Capacitive threshold gate: how many inputs does mismatch allow?

SETUP

I have n input capacitors meeting at one floating node. Capacitor i has the value Cᵢ = C(1 + δᵢ). The δᵢ are independent, with zero mean and standard deviation s. Nothing else loads the node.

I discharge the node with all inputs at 0 V, isolate it, and then raise k inputs to VDD. Let A be the sum of the k switched capacitors, B the sum of the other n − k, and T = A + B the total. Charge conservation reads

A(V − VDD) + BV = 0, so V = VDD·A/T.

The nominal levels are k·VDD/n, one step VDD/n apart. The comparator is ideal: its threshold sits exactly halfway between two neighbouring nominal levels, with no offset and no noise. I want a fan-in that works for any choice of that threshold, so every level from k = 0 to k = n counts. My criterion is that z standard deviations of the level error stay below half a step, VDD/(2n). I work to first order in the δᵢ unless I say otherwise.

Numbers for this page: C = 1 fF, s = 3 %, z = 3, and an assumed supply VDD = 1 V. C cancels in A/T, and VDD cancels in the fan-in limit.

FIRST ATTEMPT (WRONG: the fan-in it reaches is false)

V is a quotient, so I collect the relative variances of its two parts.

(a) A is a sum of k independent capacitors with mean kC and variance kC²s². Its relative variance is s²/k.

(b) T is a sum of n independent capacitors. Its relative variance is s²/n.

(c) The relative variance of the quotient is the sum of the two:
(σ_V/V)² = s²/k + s²/n.

(d) With V = k·VDD/n this becomes
σ_V = VDD·s·√(k(n + k)/n³).

(e) This grows with k, so the worst level is k = n:
σ_V = VDD·s·√(2/n).

(f) Demanding zσ_V < VDD/(2n) gives
n < 1/(8z²s²) = 15.4.

Wrong conclusion: at most 15 inputs.

THE SYMPTOM

Line (e) puts the largest error at k = n. There all inputs are high, B = 0 and A = T. The node then sits at V = VDD whatever the individual capacitors are, and the error is zero. For 15 inputs, line (e) claims an rms error of 11.0 mV at that level.

A second symptom is a missing symmetry. Since VDD − V = VDD·B/T, the distance from the upper rail obeys the same law as V, with k replaced by n − k. The error must therefore be the same for k and n − k. Line (d) gives zero at k = 0 and a finite value at k = n.

THE FAULTY LINE

It is (c). Relative variances of a numerator and a denominator add in this way if the two are uncorrelated. Here every switched capacitor appears in both A and T. Lines (a) and (b) are right, and (d) to (f) follow correctly from a false premise.

To first order, the relative error of A/T is the relative error of A minus that of T. Its variance therefore contains a covariance term:

(σ_V/V)² = s²/k + s²/n − 2·Cov(A, T)/(kC·nC).

B is independent of A, so Cov(A, T) = Var(A) = kC²s². The last term is −2s²/n. The correlation coefficient of A and T is √(k/n), which reaches 1 at k = n, the level where the symptom showed.

MENDED DERIVATION

With the covariance in place,

(σ_V/V)² = s²/k + s²/n − 2s²/n = s²(n − k)/(kn).

Multiplying by V² = (k·VDD/n)² gives

σ_V = VDD·s·√(k(n − k)/n³).

This vanishes at k = 0 and k = n and is unchanged when k and n − k trade places. Both symptoms are gone.

I can reach the same formula without any quotient rule. Raising one switched capacitor by a fraction δ moves V/VDD by (n − k)δ/n². Raising one unswitched capacitor moves it by −kδ/n². These contributions are independent, so their variances add:

k(n − k)²s²/n⁴ + (n − k)k²s²/n⁴ = k(n − k)s²/n³.

For the worst level I complete the square:

k(n − k)/n³ = 1/(4n) − (k − n/2)²/n³.

For even n the maximum is at k = n/2, and

σ_max = VDD·s/(2√n).

For odd n the two middle levels lie half a unit from n/2, and their error is smaller by the factor √(1 − 1/n²). The formula is then an upper bound.

Now the decision. The condition z·VDD·s/(2√n) < VDD/(2n) becomes √n < 1/(zs), or

n < 1/(zs)².

To first order this is necessary and sufficient for even n, and sufficient for odd n.

CHECK 1: THE FULL QUOTIENT

I take eight capacitors, four of them switched, each equally likely to be 3 % high or 3 % low. Summing over all combinations with the unexpanded quotient A/T gives an rms error of 5.30 mV. The mended formula gives 5.30 mV. Line (d) gives 9.19 mV.

CHECK 2: THE DECISION WITHOUT LINEARISING

Let the threshold be θ·VDD. The comparator sees V > θ·VDD exactly when

D = (1 − θ)A − θB > 0.

D is linear in the capacitors, so I need no expansion. For level k the neighbouring thresholds are θ = (k ∓ ½)/n. The mean of D is then ±C/2, and its variance is

C²s²[k(n − k)/n + 1/(4n)].

I now ask that the mean of D be more than z standard deviations away from zero. At the worst level this gives

even n: n + 1/n < 1/(zs)²
odd n: n < 1/(zs)².

So n < 1/(zs)² is necessary for either parity, and n + 1/n < 1/(zs)² is sufficient for either parity.

SIZE OF THE ERROR

With s = 3 % and z = 3, the mended limit is 1/(zs)² = 123.46. The largest whole fan-in is 123. It also satisfies the sufficient condition of check 2, and the next integer already violates the necessary one.

Wrong attempt: 15 inputs, total input capacitance nominally 15 fF.
Mended result: 123 inputs, total input capacitance nominally 123 fF.

At n = 123 half a step is 4.07 mV. The bound VDD·s/(2√n) is 1.35 mV, so half a step holds 3.006 of these standard deviations. The wrong line (e) gives 3.83 mV, and half a step would hold 1.06 of them.

The slip inflates the worst-level error by 2√2. Because the half step shrinks as 1/n while the error shrinks as 1/√n, the fan-in limit scales as the inverse square of that factor. Before rounding down, the slip therefore costs a factor of 8 in fan-in. In this setting it rejects 108 permissible values of n, from 16 to 123.

Half a step is compared with z standard deviations of the worst-level error, taken once from the mended bound and once from the wrong line (e), as n varies at s = 3 %, z = 3 and VDD = 1 V. The half step falls more steeply than either error: it meets the wrong one already at n = 15.4, and the mended one only at n = 123.46.

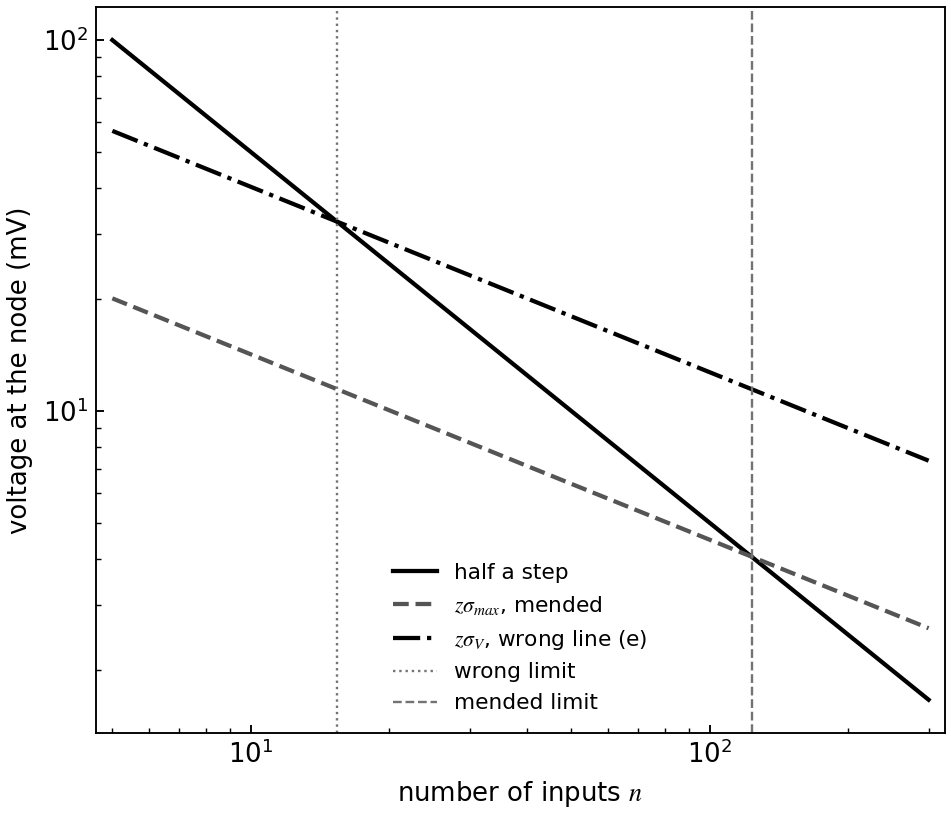

